## Magnetic emittance from three ions

Ions of mass $M$ and charge $qe>0$ start at rest in an axial field $B$, uniform over the starting plane. Static, axisymmetric fields carry them to a region free of magnetic field. The motion is non-relativistic and the ions do not interact with one another. With averages over the ions and zero means, the normalised rms emittance, defined without a factor 4 or $\pi$, is

$$\varepsilon_n=\frac1c\sqrt{\langle x^2\rangle\langle v_x^2\rangle-\langle x v_x\rangle^2}.$$

### The smallest set of ions

A uniform disc of radius $a$ has $\langle x^2\rangle=\langle y^2\rangle=a^2/4$ and $\langle xy\rangle=0$. Two ions lie on one line, so their position variance across that line vanishes, and they cannot reproduce these moments. Three ions of equal weight can: place them at the corners of an equilateral triangle, at distance $b=a/\sqrt2$ from the axis. Then $\langle x^2\rangle=\langle y^2\rangle=b^2/2=a^2/4$ and $\langle xy\rangle=0$.

### Closed solution

Let $\psi(r,z)$ be the magnetic flux through the circle of radius $r$ about the axis. Axisymmetry conserves the canonical angular momentum

$$P_\theta=Mr v_\theta+\frac{qe\,\psi}{2\pi}.$$

At the start $v_\theta=0$ and $\psi=\pi b^2B$; in the field-free region $\psi=0$. Hence

$$r v_\theta=\Omega b^2,\qquad \Omega=\frac{qeB}{2M}.$$

By threefold symmetry, the ions reach a given plane in the field-free region with the same radius $\rho$, radial velocity $v_r$ and azimuthal velocity $v_\theta=\Omega b^2/\rho$. Their azimuths $\varphi_k$ remain $2\pi/3$ apart, so

$$x_k=\rho\cos\varphi_k,\qquad v_{x,k}=v_r\cos\varphi_k-v_\theta\sin\varphi_k.$$

Summing over the three ions gives

$$\langle x^2\rangle=\frac{\rho^2}{2},\quad \langle v_x^2\rangle=\frac{v_r^2+v_\theta^2}{2},\quad \langle xv_x\rangle=\frac{\rho v_r}{2}.$$

The radial velocity cancels from the emittance:

$$\varepsilon_n=\frac{\rho v_\theta}{2c}=\frac{\Omega b^2}{2c}=\frac{qeBa^2}{8Mc}.$$

### Numbers for O$^{++}$

Take $q=2$, $M=$ 15.994 amu, $B=$ 0.3 T and an assumed aperture radius $a=$ 3 mm. Then $b=$ 2.12 mm and $\Omega=$ 1.81 × 10⁶ s$^{-1}$. At the observation plane, assume $\rho=$ 4 mm and $v_r=$ 1000 m/s; angular momentum then fixes $v_\theta=$ 2040 m/s. With the $x$ axis through the first ion:

| Ion | $x$ (mm) | $v_x$ (m/s) |
|---|---:|---:|
| 1 | 4 | 1000 |
| 2 | −2 | −2260 |
| 3 | −2 | 1260 |

The moments of these three rows give $\varepsilon_n=$ 13.6 nm rad. The closed formula gives 13.6 nm rad.

The emittance $\varepsilon_n$ and the product $\sqrt{\langle x^2\rangle\langle v_x^2\rangle}/c$, which omits the correlation term, are plotted for the three ions against $v_r$, with $B=$ 0.3 T and $a=$ 3 mm held fixed and the product drawn for $\rho=$ 4 mm and 8 mm. The product grows with the radial speed, more steeply at the larger radius, while the emittance stays constant. They coincide at $v_r=0$, where $x$ and $v_x$ are uncorrelated.

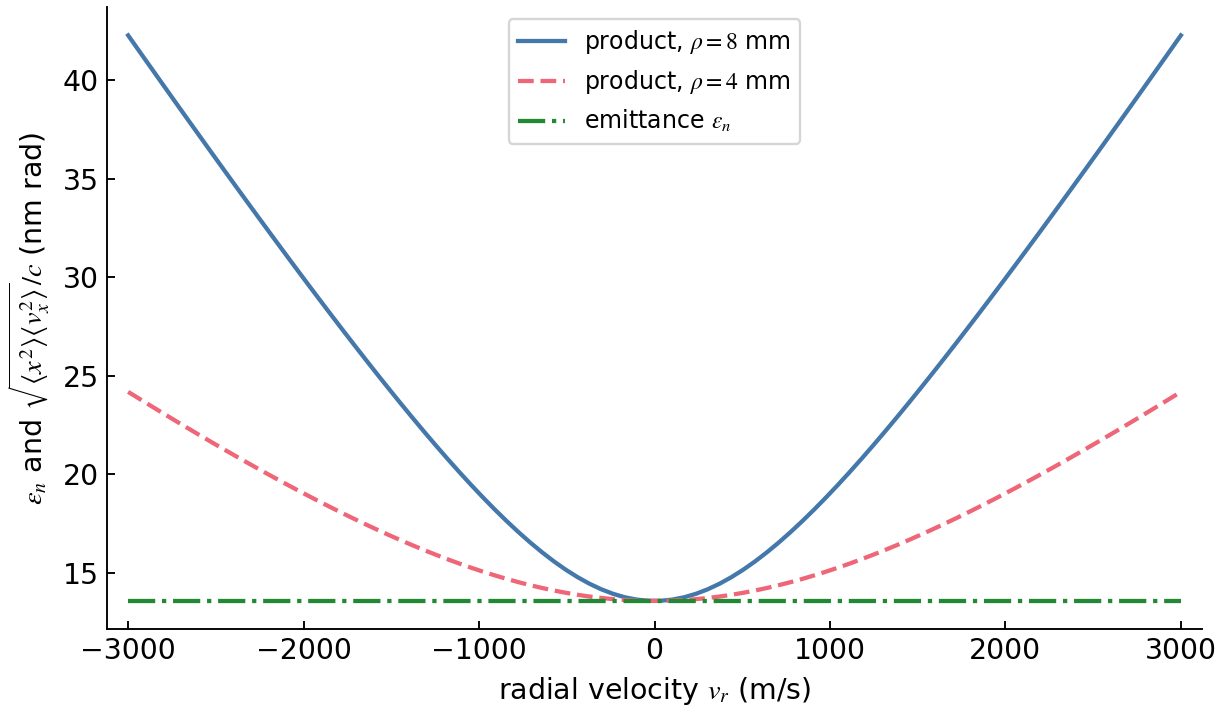

### Comparison with the full disc

For the uniformly filled disc, let the transport also be linear: an ion starting at radius $r_0$ arrives with $r=sr_0$ and $v_r=gr_0$, where $s>0$ and $g$ are common to all ions. Conservation of $P_\theta$ gives $v_\theta=\Omega r_0/s$. Averaging over the disc yields

$$\langle x^2\rangle=\frac{s^2a^2}{4},\quad
\langle v_x^2\rangle=\frac{a^2}{4}\left(g^2+\frac{\Omega^2}{s^2}\right),\quad
\langle xv_x\rangle=\frac{sga^2}{4}.$$

Therefore

$$\varepsilon_n=\frac{\Omega a^2}{4c}=\frac{qeBa^2}{8Mc},$$

which equals the three-ion result. Both $s$ and $g$ cancel: under these premises, linear focusing changes the beam's size and divergence but leaves this emittance unchanged.